# Optical power penalty of PAM-M at fixed bit rate

Pulse-amplitude modulation with $M$ levels (PAM-$M$) sends $\log_2 M$ bits per symbol. At a fixed bit rate this lowers the symbol rate and the receiver noise, but it also divides the optical swing among $M-1$ eyes. The derivation below combines both effects into the ratio of outer modulation amplitudes

$$
\frac{\mathrm{OMA}_M}{\mathrm{OMA}_2}=\frac{M-1}{\sqrt{\log_2 M}},
$$

where $M=2$ is on-off keying (OOK).

## Premises and conventions

**Symbols.** $M=2^b$ with integer $b\ge 1$. The levels are equally probable. The bit rate $R_b$ is the line rate, the same for every format. The symbol rate and symbol time are

$$
R_s=\frac{R_b}{\log_2 M},\qquad T=\frac{1}{R_s}.
$$

**Light.** The power levels at the photodiode are $P_0<P_1<\dots<P_{M-1}$. If symbol $k$ has level $L_k$, the received power is

$$
P(t)=P_0+\sum_k (L_k-P_0)\,p\!\left(\frac{t}{T}-k\right).
$$

The pulse shape $p(u)$ is a function of the scaled time $u=t/T$ and is the same for every $M$. The outer modulation amplitude is $\mathrm{OMA}=P_{M-1}-P_0$.

**Receiver.** The photocurrent is $i(t)=\mathcal R P(t)+n(t)$, with responsivity $\mathcal R$. The noise $n(t)$ is Gaussian, white, of zero mean and independent of the light level. Its one-sided spectral density $S$, in A²/Hz, is the same for every $M$, so that

$$
\langle n(t)\,n(t')\rangle=\frac{S}{2}\,\delta(t-t').
$$

**Filter.** The receiver filter scales with the symbol time: its impulse response is $h_T(t)=h(t/T)/T$, with $\int h(u)\,du=1$. The gain at zero frequency is therefore 1 for every $T$.

**Decisions.** Each threshold lies midway between two neighbouring levels.

**Decibels.** A ratio $r$ of optical powers is stated as $10\log_{10} r$.

## Step 1: the sampled signal

Filtering one pulse gives

$$
\int h_T(t-t')\,p\!\left(\frac{t'}{T}-k\right)dt'
=g\!\left(\frac{t}{T}-k\right),\qquad
g(u)=\int h(u-v)\,p(v)\,dv .
$$

The substitution $v=t'/T-k$ removes the prefactor $1/T$, so $g$ does not depend on the symbol rate.

The last signal premise is freedom from intersymbol interference. There is a sampling phase $u_s$ with $g(u_s)=1$ and $g(u_s+m)=0$ for every nonzero integer $m$. At the time $t_k=(k+u_s)T$ one term of the sum survives, and the constant $P_0$ passes with gain 1. The sample is

$$
y_k=\mathcal R L_k+n_k .
$$

A concrete case is a rectangular pulse, $p(u)=1$ for $0<u<1$ and zero elsewhere, received by an integrate-and-dump filter with $h=p$. Then $g(u)$ is a triangle that rises from zero at $u=0$ to 1 at $u=1$ and returns to zero at $u=2$. With $u_s=1$ it meets the condition.

## Step 2: the sampled noise

The noise part of the sample is $n_k=\int h_T(t_k-t)\,n(t)\,dt$. Its variance follows from the delta correlation:

$$
\sigma^2=\frac{S}{2}\int h_T(t)^2\,dt
=\frac{S}{2T^2}\int h\!\left(\frac{t}{T}\right)^2dt
=\frac{S}{2T}\int h(u)^2\,du .
$$

Define the number

$$
\kappa=\frac12\int h(u)^2\,du .
$$

It depends on the filter shape and not on the symbol rate. Hence

$$
\sigma^2=\kappa S R_s=\frac{\kappa S R_b}{\log_2 M}.
$$

By Parseval's theorem $\kappa R_s=\int_0^\infty |H_T(f)|^2\,df$, where $H_T$ is the Fourier transform of $h_T$. This is the noise bandwidth of the filter, and it is proportional to the symbol rate. For the integrate-and-dump filter $\int h^2\,du=1$, so $\kappa=1/2$ and the noise bandwidth is $R_s/2$.

## Step 3: from Q per eye to OMA

Let the levels be equally spaced by $\Delta$. There are $M-1$ gaps between the lowest and the highest level, so

$$
\Delta=\frac{\mathrm{OMA}}{M-1}.
$$

The Q of an eye is the distance from a level to its threshold, divided by the noise standard deviation. In current the distance is $\mathcal R\Delta/2$, which gives

$$
Q=\frac{\mathcal R\Delta}{2\sigma}=\frac{\mathcal R\,\mathrm{OMA}}{2(M-1)\,\sigma}.
$$

Solving for the OMA and inserting $\sigma$ from Step 2 yields

$$
\mathrm{OMA}_M=\frac{2Q}{\mathcal R}\,(M-1)\sqrt{\frac{\kappa S R_b}{\log_2 M}} .
$$

## Step 4: the penalty

For OOK, $M-1=1$ and $\log_2 M=1$, so $\mathrm{OMA}_2=(2Q/\mathcal R)\sqrt{\kappa S R_b}$. Dividing at equal $Q$, $\mathcal R$, $S$, $\kappa$ and $R_b$ gives

$$
\boxed{\;\frac{\mathrm{OMA}_M}{\mathrm{OMA}_2}=\frac{M-1}{\sqrt{\log_2 M}}\;}
$$

The numerator comes from dividing the swing into $M-1$ eyes. The denominator comes from the lower noise bandwidth. For PAM-4 the ratio is $3/\sqrt2$, or 3.27 dB.

The penalty grows with every added bit per symbol. Going from $b$ to $b+1$ bits multiplies it by

$$
\frac{2^{b+1}-1}{2^b-1}\sqrt{\frac{b}{b+1}}
=\left(2+\frac{1}{2^b-1}\right)\sqrt{\frac{b}{b+1}} .
$$

The bracket exceeds 2 and the square root is at least $1/\sqrt2$. The product therefore exceeds $\sqrt2$.

The number of bits per symbol, $b=\log_2 M$, is varied from 1 to 5 in the plot of the penalty, with $Q$, $\mathcal R$, $S$, $\kappa$ and $R_b$ held fixed. The points mark the actual formats at integer $b$, and the lines between them only guide the eye. The lower noise bandwidth brings the full penalty below the curve for swing division alone, but the penalty still rises with every added bit.

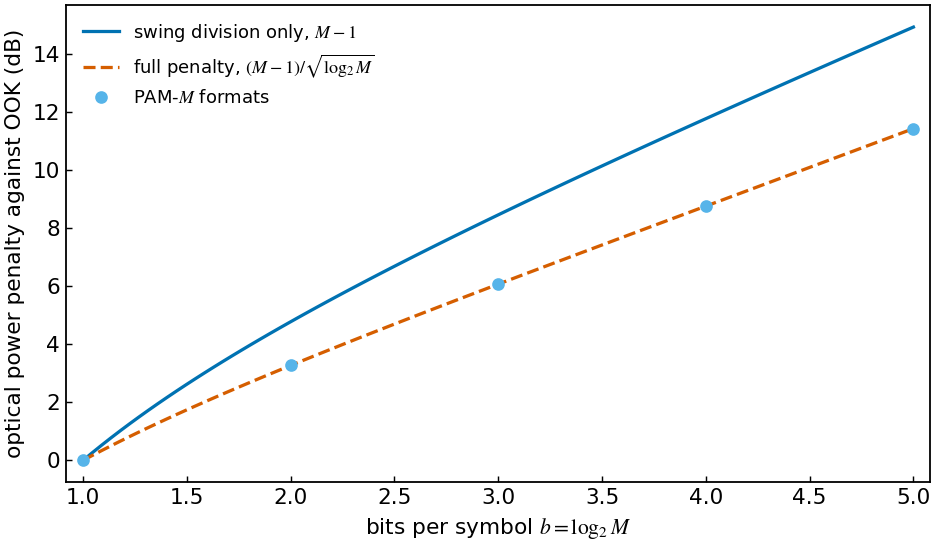

## Step 5: the same ratio for laser power

Let a ring modulator have the power transmission $\tau_j$ at level $j$. Let $P_c$ be the power that would reach the photodiode at unit ring transmission. Then $P_j=P_c\tau_j$ and

$$
P_c=\frac{\mathrm{OMA}}{\tau_{M-1}-\tau_0}.
$$

Suppose both formats use the same lowest and highest transmission, and the other losses of the link are fixed. Then $P_c$, and with it the laser power, scales with the OMA. The penalty in laser power equals the penalty in OMA.

The mean received power follows the same rule. For equally spaced and equally probable levels,

$$
\bar P=\frac1M\sum_{j=0}^{M-1}(P_0+j\Delta)=P_0+\frac{(M-1)\Delta}{2}=\frac{P_0+P_{M-1}}{2}=P_c\,\frac{\tau_0+\tau_{M-1}}{2}.
$$

## Step 6: the cost of unequal spacing

Now let the gaps differ, and let the smallest gap be $\Delta_{\min}=d\,\mathrm{OMA}$. The smallest eye has $Q_{\min}=\mathcal R\,d\,\mathrm{OMA}/(2\sigma)$. Requiring $Q_{\min}$ to equal the Q of the OOK link gives

$$
\frac{\mathrm{OMA}_M}{\mathrm{OMA}_2}=\frac{1}{d\,\sqrt{\log_2 M}} .
$$

The $M-1$ gaps add up to the OMA, so the smallest gap cannot exceed their mean, and $d\le 1/(M-1)$. Equality requires all gaps to be equal. Equal spacing thus minimises the OMA for a given Q of the smallest eye. Relative to this minimum, unequal levels cost the further factor $1/[(M-1)d]$.

A ring modulator does not produce equal spacing from equal steps of detuning. Take a ring whose transmission follows its detuning without delay and has a Lorentzian dip:

$$
\tau(x)=1-\frac{1-\tau_{\min}}{1+x^2}.
$$

Here $x$ is the detuning between laser and resonance in units of the half-width at half depth, and $\tau_{\min}$ is the transmission on resonance. Solving for $x\ge0$ gives the detuning that produces a wanted transmission:

$$
1+x^2=\frac{1-\tau_{\min}}{1-\tau}
\quad\Longrightarrow\quad
x=\sqrt{\frac{\tau-\tau_{\min}}{1-\tau}} .
$$

Inserting equally spaced values of $\tau$ gives the detunings for equal eyes.

## Step 7: equal Q and equal bit error ratio

Equal Q per eye is not the same condition as equal bit error ratio (BER). For PAM-4 the difference can be calculated. Let

$$
q(x)=\tfrac12\,\mathrm{erfc}\!\left(\frac{x}{\sqrt2}\right)
$$

be the probability that a Gaussian variable exceeds its mean by more than $x$ standard deviations. For OOK, $\mathrm{BER}_2=q(Q)$.

For PAM-4, label the levels in Gray order 00, 01, 11, 10. In units of $\sigma$, neighbouring levels are $2Q$ apart. Count the expected number of wrong bits per symbol:

- From the lowest level, the three thresholds lie at distances $Q$, $3Q$ and $5Q$. The three wrong regions carry 1, 2 and 1 wrong bits. The expectation is $[q(Q)-q(3Q)]+2[q(3Q)-q(5Q)]+q(5Q)=q(Q)+q(3Q)-q(5Q)$.
- From the second level, a downward error has probability $q(Q)$ and 1 wrong bit. The upward regions carry 1 and 2 wrong bits. The expectation is $q(Q)+[q(Q)-q(3Q)]+2q(3Q)=2q(Q)+q(3Q)$.

The upper two levels give the same values by symmetry. Averaging over the levels and dividing by 2 bits per symbol gives

$$
\mathrm{BER}_4=\tfrac14\left[3q(Q)+2q(3Q)-q(5Q)\right].
$$

For $Q>0$ this is smaller than $q(Q)$. The inequality $\mathrm{BER}_4<q(Q)$ is equivalent to

$$
q(3Q)-q(5Q)<q(Q)-q(3Q).
$$

Both sides are areas under the Gaussian density over intervals of width $2Q$, and the density falls with distance from its mean, so the inequality holds.

Let $Q'$ be the PAM-4 value that satisfies $\mathrm{BER}_4(Q')=q(Q)$. With $\varphi=-q'$, the Gaussian density, the derivative of $\mathrm{BER}_4$ is $-\tfrac14[3\varphi(Q)+6\varphi(3Q)-5\varphi(5Q)]$. It is negative because $\varphi(Q)$ and $\varphi(3Q)$ both exceed $\varphi(5Q)$. Hence $\mathrm{BER}_4$ decreases with Q, and $Q'<Q$. Since the OMA is proportional to Q, the penalty at equal BER is

$$
\frac{3}{\sqrt2}\,\frac{Q'}{Q},
$$

which is smaller than the penalty at equal Q.

## Numerical illustration: a PAM-4 ring modulator link

Consider a link at 112 Gb/s with a required Q per eye of 4. The model CMOS receiver has an assumed responsivity of 0.8 A/W, an assumed input noise density of 4 × 10⁻²² A²/Hz and an integrate-and-dump filter. The model ring has an assumed on-resonance transmission of 0.05. Its lowest and highest operating transmissions are assumed to be 0.2 and 0.8 for both formats.

**Noise and OMA.** Steps 2 and 3 with $\kappa=1/2$ give:

| Quantity | OOK | PAM-4 |
|---|---|---|
| Symbol rate (GBd) | 112 | 56 |
| Noise bandwidth (GHz) | 56 | 28 |
| Noise $\sigma$ (µA) | 4.73 | 3.35 |
| Level spacing (µW) | 47.3 | 33.5 |
| OMA (µW) | 47.3 | 100 |
| OMA (dBm) | -13.25 | -9.98 |
| $P_c$ (µW) | 78.9 | 167 |

The OMA ratio is 2.12, or 3.27 dB, in agreement with $3/\sqrt2$. The ratio of the two values of $P_c$ is the same, so the laser must supply this factor in power.

**Ring settings.** Equal eyes require these four operating points:

| Level | Transmission | Received power (µW) | Detuning $x$ |
|---|---|---|---|
| 0 | 0.2 | 33.5 | 0.433 |
| 1 | 0.400 | 66.9 | 0.764 |
| 2 | 0.600 | 100 | 1.17 |
| 3 | 0.8 | 134 | 1.94 |

If the same end points are instead joined by three equal steps of detuning, the top eye is the smallest. It takes the fraction $d=$ 0.184 of the OMA instead of $1/3$. By Step 6 the required OMA rises by the further factor 1.81, to 182 µW. The total penalty against OOK is then 5.85 dB.

**Equal BER.** At the required Q, the BER is 3.17 × 10⁻⁵ for OOK and 2.38 × 10⁻⁵ for PAM-4. PAM-4 reaches the BER of OOK at $Q'=$ 3.931. With equally spaced levels, the penalty at equal BER is 3.19 dB, compared with 3.27 dB at equal Q per eye.